## Stability of the triplet in a split $e^2$ configuration

Two electrons in the degenerate $e$ level of a trigonal defect form a triplet ground state, which survives a finite orbital splitting $\delta$. The triplet has one electron in each orbital, so a symmetric splitting leaves its energy unchanged. Pairing both electrons in the lower orbital gains $\delta$ but costs $3K$ in repulsion, where $K$ is the exchange integral of the real orbitals. The two closed-shell pairs are also coupled by $K$, which places the lowest singlet at

$$E=3K-\sqrt{K^2+\delta^2}$$

above the triplet.

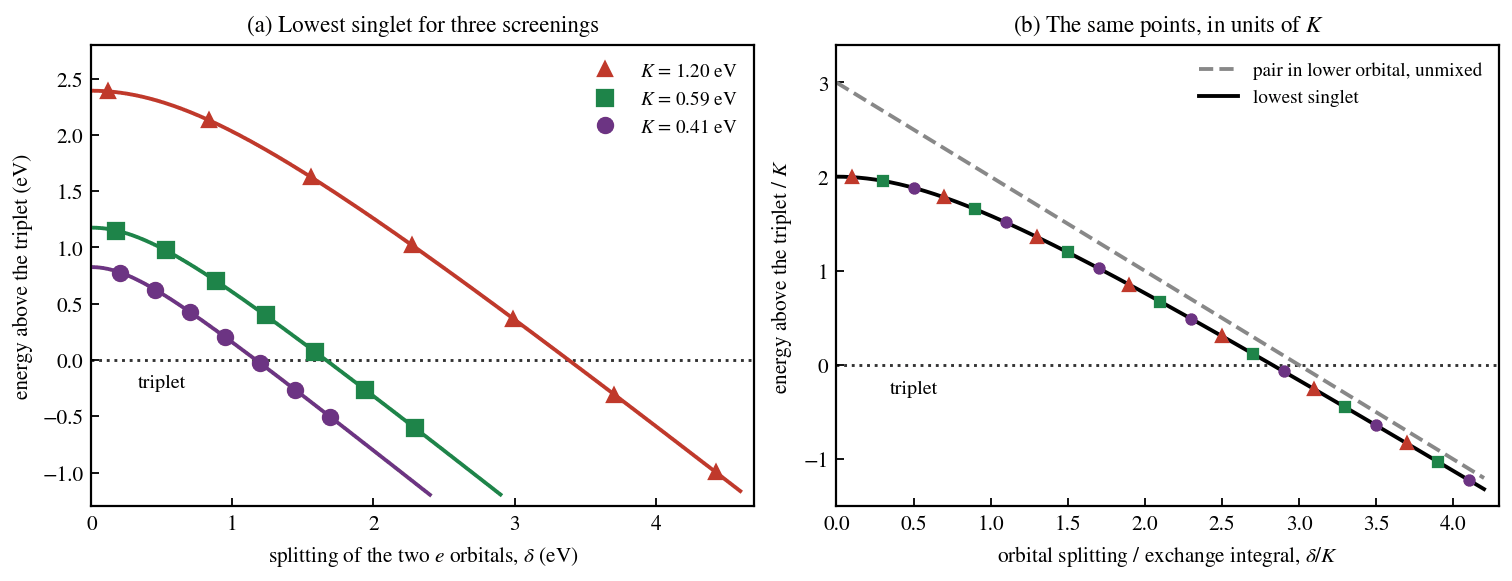

The example is a model vacancy with three carbon dangling hybrids, its integrals computed in a minimal basis under three assumed screenings. The triplet is stable up to the point where the black curve in (b) meets the dotted line; multiplied by $K$, that abscissa gives each crossing in (a).

The slope of the black curve measures the composition of the singlet: it equals minus the difference between the weights of the lower and upper pairs. At $\delta=0$ it vanishes, because both pairs contribute equally. Between the red triangles on either side of the dotted line, the energy falls by about 0.55 over an interval of 0.6, a slope near $-0.9$. The lower pair therefore has a weight of about $(1+0.9)/2=0.95$. The singlet that displaces the triplet is almost a single closed shell, yet the remaining admixture still brings the crossing forward from that of the dashed line.

These limits hold for an isolated $e^2$ configuration with fixed integrals. Mixing with configurations that have a hole in the filled $a$ orbital can lower them substantially, and strain may also couple $a$ to $e$ directly.

Within the isolated configuration, the common curve is a consequence of the threefold axis. It fixes the difference between intra- and interorbital Coulomb repulsion at $2K$ for any screening that preserves the symmetry. A fourfold axis imposes no such relation, so $K$ alone would no longer set the stability limit.